Dear colleague,

One trial wave function yields three estimates of a scattering phase shift, those of Kohn, inverse Kohn and Hulthén, and each can be singular at energies where the true phase shift is smooth. I shall derive the estimates, locate their singularities, and then give you numbers for a model of a screened donor in silicon.

1. Premises

A particle of mass m and energy E > 0 scatters in the s wave from a real, local, central potential V(r). Choose a length ℓ and put x = r/ℓ, E₀ = ħ²/(2mℓ²), U = V/E₀ and k² = E/E₀ with k > 0. The radial function u, which is r times the wave function, obeys

  Lu = 0,  L = d²/dx² + k² − U(x),  u(0) = 0.  (1)

I take U to be continuous for x > 0 and to decay exponentially at large x, with xU bounded near the origin. The solution of (1) then tends to a multiple of sin(kx + δ), which defines the phase shift δ modulo π. I write t = tan δ and τ = cot δ.

Call a real function admissible if it vanishes at x = 0, has a continuous first and a bounded second derivative, and approaches α sin kx + β cos kx with a remainder that decays exponentially together with its first two derivatives. I call α and β its amplitudes. The bracket (u, v) means the integral of uv over x from 0 to ∞, and I[u] = (u, Lu). These integrals of u times Lv converge for admissible functions, because d²/dx² + k² annihilates the sine and the cosine.

2. Two stationary expressions

For two admissible functions the terms in k² and U drop out of u₁Lu₂ − u₂Lu₁, leaving the derivative of u₁u₂′ − u₂u₁′. This combination vanishes at the origin, and at infinity it is fixed by the amplitudes. Hence

  (u₁, Lu₂) − (u₂, Lu₁) = k(β₁α₂ − α₁β₂).  (2)

In particular, L may be moved from one function to the other if either of them decays.

Suppose cos δ ≠ 0, and normalise the true solution u to the amplitudes α = 1, β = t. Take a trial function u_t with α = 1, β = λ. Its error w = u_t − u has α = 0, β = λ − t. Since Lu = 0,

  I[u_t] = (u, Lw) + (w, Lw).

Equation (2) with u₁ = u and u₂ = w gives (u, Lw) = −k(λ − t). Solving for t, we have

  t = λ + I[u_t]/k − (w, Lw)/k.  (3)

The first two terms on the right can be computed without knowing u, and the last is quadratic in the error. So λ + I[u_t]/k is stationary at the true solution, where it equals tan δ.

Now suppose sin δ ≠ 0 and normalise the true solution to α = τ, β = 1. A trial function v_t with α = μ, β = 1 has an error w with α = μ − τ, β = 0. This time (2) gives (u, Lw) = +k(μ − τ), and

  τ = μ − I[v_t]/k + (w, Lw)/k.  (4)

So μ − I[v_t]/k is a stationary expression for cot δ.

3. Eliminating the square-integrable part

Let S = sin kx and G = [1 − exp(−x)] cos kx, where the first factor of G makes it vanish at the origin. Add N linearly independent admissible functions χ that decay exponentially and do not depend on k. By (2), the operator H = −d²/dx² + U is symmetric on their span. That span therefore has an orthonormal basis φₙ in which H is diagonal, with real eigenvalues zₙ. I call Eₙ = E₀zₙ the basis eigenvalues. In this basis L = k² − H is diagonal too, with elements dₙ = k² − zₙ.

The trial function is

  u_t = S + λG + Σ cₙφₙ.  (5)

Define

  A₀ = (S, LS),  B₀ = (S, LG) + (G, LS),  C₀ = (G, LG),
  aₙ = (φₙ, LS),  bₙ = (φₙ, LG).

Because φₙ decays, (2) gives (S, Lφₙ) = aₙ and (G, Lφₙ) = bₙ. Substitution of (5) then yields

  I[u_t] = A₀ + B₀λ + C₀λ² + 2 Σ cₙ(aₙ + λbₙ) + Σ dₙcₙ².  (6)

The coefficients cₙ enter the stationary expression through I alone, so we require ∂I/∂cₙ = 0. This condition reads aₙ + λbₙ + dₙcₙ = 0, which is the same as (φₙ, Lu_t) = 0. Away from the basis eigenvalues it gives cₙ = −(aₙ + λbₙ)/dₙ. The two sums in (6) then combine into −Σ (aₙ + λbₙ)²/dₙ, and we are left with a quadratic in λ:

  I(λ) = A + Bλ + Cλ²,  (7)

  A = A₀ − Σ aₙ²/dₙ,  B = B₀ − 2 Σ aₙbₙ/dₙ,  C = C₀ − Σ bₙ²/dₙ.  (8)

For the other normalisation, v_t = μS + G + Σ cₙφₙ, the same steps give cₙ = −(μaₙ + bₙ)/dₙ and I[v_t] = Aμ² + Bμ + C. Thus the three numbers A, B, C serve both normalisations. I denote the discriminant by

  D = B² − 4AC.

4. The three estimates

Kohn's prescription makes λ + I(λ)/k stationary in λ as well. This requires B + 2·Cλ = −k, so for C ≠ 0 we have λ = −(B + k)/(2·C). Inserting this value in the stationary expression gives the Kohn estimate of tan δ:

  t_K = [A − (B + k)²/(4·C)]/k = −(D + 2Bk + k²)/(4Ck).  (9)

The inverse Kohn prescription makes μ − (Aμ² + Bμ + C)/k stationary in μ. This requires B + 2·Aμ = k, so for A ≠ 0 we have μ = (k − B)/(2·A). The resulting estimate of cot δ is

  τ_I = −[C − (B − k)²/(4·A)]/k = (D − 2Bk + k²)/(4Ak).  (10)

Hulthén's prescription chooses λ so that I(λ) = 0. By (3), λ itself then differs from t by a term quadratic in w. For D > 0 there are two real roots, at which the slope dI/dλ = B + 2·Cλ is +√D and −√D, and we must choose between them.

To choose, consider the case in which the true solution is itself of the form (5). It satisfies (φₙ, Lu) = 0, so it is the member of our family with λ = t. The error of any other member is w = (λ − t)(G − Σ bₙφₙ/dₙ), for which (w, Lw) = C(λ − t)². Equation (3) becomes

  I(λ) = −k(λ − t) + C(λ − t)².  (11)

The correct root is therefore the one with negative slope, and I take that branch in general:

  t_H = −(B + √D)/(2·C) = 2·A/(√D − B).  (12)

The two forms are equal because (√D + B)(√D − B) = −4AC. Use whichever does not reduce to 0/0.

We can now compare the estimates. Subtract the first form of (12) from (9), and the reciprocal of the second form from (10). In each case the terms in B cancel and a square remains:

  t_K − t_H = −(√D − k)²/(4Ck),
  τ_I − 1/t_H = (√D − k)²/(4Ak).  (13)

For D ≥ 0 and nonzero A and C, the three phase shifts thus coincide if and only if

  B² − 4AC = k².  (14)

This condition is met when the trial family contains the true solution, since the slope −√D at the root equals −k by (11). The converse does not follow, as the numerical example will show you.

5. What happens at a basis eigenvalue

By (8), A, B and C can have poles at a positive basis eigenvalue. Take one such eigenvalue zₙ, assume it is nondegenerate, and assume that aₙ and bₙ are nonzero there. Drop the index n, and let a hat mark a quantity from which this one term of the sums has been omitted. Then

  A = Â − a²/d,  B = B̂ − 2ab/d,  C = Ĉ − b²/d,

where the hatted quantities are regular at d = 0. In the discriminant, B² and 4AC each contain the double pole 4a²b²/d², which cancels. What remains is

  D = D̂ + 4(b²Â − abB̂ + a²Ĉ)/d = D̂ + 4b²Î(λ₀)/d,  λ₀ = −a/b,  (15)

with Î(λ) = Â + B̂λ + Ĉλ². In the last forms of (9) and (10), numerator and denominator therefore have at most simple poles. Multiply both by d and let d → 0:

  t_K → λ₀ + Î(λ₀)/k,
  τ_I → 1/λ₀ − Î(λ₀)/(kλ₀²).  (16)

Both limits are finite and are the same from either side. The poles of A, B and C cancel in the Kohn and inverse Kohn estimates.

Hulthén's estimate stays finite too. In (12) the part −B/(2·C) tends to λ₀, while √D/(2·C) vanishes as √|d| when Î(λ₀) ≠ 0. But in that case (15) shows that D passes through infinity and changes sign at d = 0. On the side where d and Î(λ₀) have opposite signs, D is negative over an adjoining interval of energy, and I(λ) = 0 has no real root. Hulthén's estimate thus has a spurious square-root branch point at the basis eigenvalue, with an interval beside it in which the method gives no real phase shift.

6. The Schwartz anomalies

If the positive basis eigenvalues satisfy the assumptions of section 5, the poles of the Kohn estimate come from zeros of C in the denominator of (9). Let C have a simple zero at an energy E_C, with B + k ≠ 0 there. Expanding C to first order in E − E_C gives

  t_K = −Γ/(E − E_C) + regular terms,
  Γ = (B + k)²/(4k dC/dE), evaluated at E_C.  (17)

The Kohn phase shift passes through π/2, modulo π, at E_C. The pole term in t_K exceeds unity in magnitude for |E − E_C| < |Γ|. If the true tan δ has no corresponding pole at or near E_C, the Kohn pole is spurious and is called a Schwartz anomaly. There is no conflict with stationarity: the coefficient λ = −(B + k)/(2·C) diverges, the error w diverges with it, and the remainder in (3) is (w, Lw) = k(t_K − t).

In the same way, (10) has a pole at a simple zero E_A of A at which B − k ≠ 0. There the inverse Kohn phase shift passes through 0, modulo π, and this is an anomaly if the true cot δ has no corresponding pole at or near E_A.

Such zeros are forced by the structure of (8). Take two neighbouring positive basis eigenvalues, both satisfying the assumptions of section 5. Just above the lower one, the term −bₙ²/dₙ sends C to −∞. Just below the upper one, the corresponding term sends C to +∞. Between them C is continuous, so it has at least one zero. The same argument with aₙ in place of bₙ gives at least one zero of A. The argument makes no reference to the value of the true phase shift.

A zero of C can also be physical. If δ = π/2 and the trial family contains the true solution, the reasoning that led to (11), applied to (4), gives I[v_t] = kμ + Aμ². Then C = 0 and B = k. You can compare a given zero with this case by evaluating the other estimate, since (9) and (10) give

  τ_I = (B − k)²/(4Ak) where C = 0,
  t_K = −(B + k)²/(4Ck) where A = 0.  (18)

Provided A and C do not vanish together, the inverse Kohn phase shift at a Kohn pole differs from π/2, modulo π, by an angle of magnitude arctan|τ_I|, which vanishes if B = k. Likewise, the Kohn phase shift at an inverse Kohn pole differs from 0, modulo π, by an angle of magnitude arctan|t_K|, which vanishes if B = −k.

7. Illustration: a screened donor in silicon

I model an ionised phosphorus donor as a point charge +e in a medium with the static dielectric constant of silicon, εᵣ = 11.7 (compiled value at 300 K, Ioffe Institute). The electron moves in one isotropic parabolic band with an assumed effective mass m = 0.3 mₑ. The screening has the Hulthén form, with an assumed screening length ℓ = 1 nm:

  V(r) = −e²/(4πε₀εᵣℓ) × 1/[exp(r/ℓ) − 1].

For r ≪ ℓ this reduces to the Coulomb attraction of the donor. All the results below belong to this model. In scaled form,

  U = −g/[exp(x) − 1],  g = 2ℓ/a_B,  a_B = 4πε₀εᵣħ²/(me²).

The parameters give a_B = 2.06 nm, g = 0.969 and E₀ = 127 meV.

First we need the true phase shift. Seek a solution f(x) = Σ ρₙ exp[(ik − n)x], summed over n ≥ 0 with ρ₀ = 1, which tends to exp(ikx). Multiply Lf = 0 by 1 − exp(−x) and collect equal exponentials:

  (n + 1)(n + 1 − 2ik)ρₙ₊₁ = (n + ν₊)(n + ν₋)ρₙ,  ν± = −ik ± √(g − k²).

This is the recurrence of the hypergeometric series, so f = exp(ikx) ₂F₁(ν₊, ν₋; 1 − 2ik; exp(−x)). The third parameter exceeds the sum of the first two by 1, so Gauss's summation theorem applies at x = 0. Together with Euler's product for the gamma function, written Γ( ) with an argument, it gives

  f(0) = Γ(1 − 2ik)/[Γ(1 + ν₊)Γ(1 + ν₋)] = ∏ [1 − g/(n(n − 2ik))],  (19)

where n runs from 1 to ∞. The real solution Im[f(0)* f(x)], with * denoting the complex conjugate, vanishes at the origin and tends to |f(0)| sin(kx − arg f(0)). Hence

  δ = −arg f(0).  (20)

A bound s state would be a zero of f(0) at k = iκ with κ > 0, which requires n(n + 2κ) = g. Since our g is less than 1, the model donor binds no s state.

For the variational calculation I take N = 2, with χ_p = exp(−px)[1 − exp(−x)] and p = 1/2 and 1. Direct differentiation gives

  LS = g sin kx/[exp(x) − 1],
  LG = exp(−x)[(g − 1) cos kx − 2k sin kx],
  Lχ_p = (p² + k²) exp(−px) − [(p + 1)² + k² − g] exp[−(p + 1)x].

For A₀, expand 1/[exp(x) − 1] as the sum of exp(−nx) over n ≥ 1 and integrate term by term. The other integrals are finite sums of exponentials times sines and cosines. With ψ the digamma function and γ Euler's constant, the results are

  A₀ = g Σ 2k²/[n(n² + 4k²)] = (g/2)[γ + Re ψ(1 + 2ik)],
  B₀ = 2gk/(1 + 4k²) − k,
  C₀ = J(1) − J(2),
  (χ_p, LS) = gk/[(p + 1)² + k²],
  (χ_p, LG) = h(p + 1) − h(p + 2),

where

  J(y) = [(g − 1)(y² + 2k²) − 2k²y]/[y(y² + 4k²)],
  h(y) = [(g − 1)y − 2k²]/(y² + k²).

Between two basis functions, with s = p + q,

  (χ_p, χ_q) = 2/[s(s + 1)(s + 2)],
  M_pq = (χ_p, Lχ_q) = [2k² − 2pq + (g − 1)s]/[s(s + 1)(s + 2)].

The change of basis from χ to φ diagonalises M. So the zₙ are the values of k² at which det M = 0, and Σ aₙbₙ/dₙ equals the sum of (χ_p, LS)(M⁻¹)_pq(χ_q, LG) over p and q. The other two sums in (8) follow in the same way.

The basis eigenvalues are E₁ = 14.12 meV and E₂ = 312.27 meV. Between them, as section 6 requires, A vanishes at E_A = 39.53 meV and C vanishes at E_C = 160.43 meV.

The table gives the phase shifts in degrees, reduced modulo π to the interval −π/2 < δ ≤ π/2. The true value comes from (20), and the estimates from (9), (10) and (12). At E₂ I use the limits (16), and for Hulthén the limit λ₀ approached from below.

  E in meV | true | Kohn | inverse Kohn | Hulthén
  50 | 49.80 | 49.80 | 49.79 | 49.80
  100 | 42.90 | 42.90 | 42.90 | 42.90
  200 | 36.34 | 36.12 | 36.41 | 36.47
  E_A | 52.17 | 52.16 | 0 | 52.16
  E_C − 0.1 | 38.38 | 61.95 | 38.40 | 38.43
  E_C | 38.38 | 90.00 | 38.40 | 38.42
  E_C + 0.1 | 38.37 | -16.61 | 38.39 | 38.41
  E₂ | 32.39 | 32.19 | 32.88 | 36.93
  340 | 31.66 | 31.46 | 32.45 | no real root

In the first three rows, all three estimates lie within one degree of the true phase shift. At E_A the inverse Kohn estimate has an anomaly, and at E_C the Kohn estimate has one, with Γ = 0.11 meV in (17). At each of these two energies the other two estimates remain within one degree of the true value.

The Kohn phase shift climbs by nearly π within a few meV around E_C, as it would at a narrow resonance, while the true phase shift and the other two estimates stay almost constant and cannot be told apart on this scale. The figure shows all four against energy for g = 0.969 and N = 2. Here I have followed the Kohn curve continuously through π/2 instead of reducing it modulo π, so that above E_C it approaches the true value plus π.

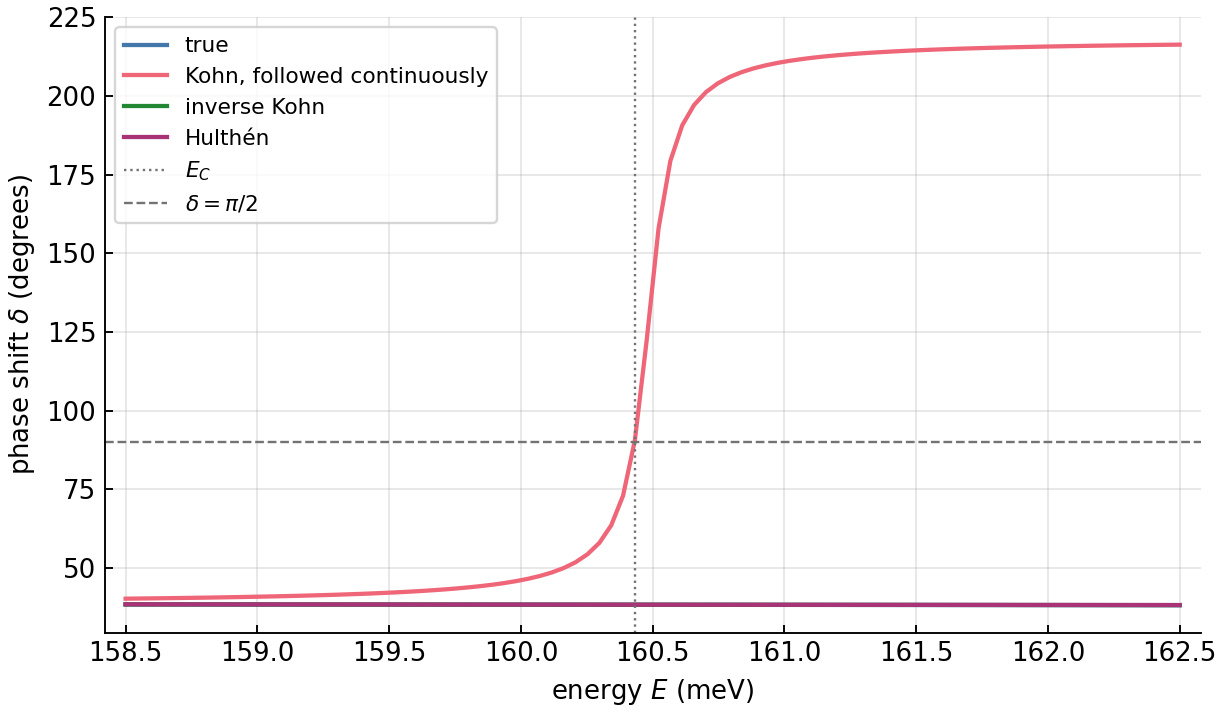

At E₂, where A, B and C all diverge, the estimates are finite. There Î(λ₀) = −0.192 is negative, so D is negative just above E₂. It comes back to zero at 379 meV. The last row lies between these two energies and has D = −3.01, which is why Hulthén's method gives no real value there.

Finally, condition (14) is met at E = 78.8 meV. All three methods give δ = 45.245° at that energy, yet this differs from the true phase shift by 0.0040°. Their agreement therefore does not imply that the remainder (w, Lw) in (3) vanishes.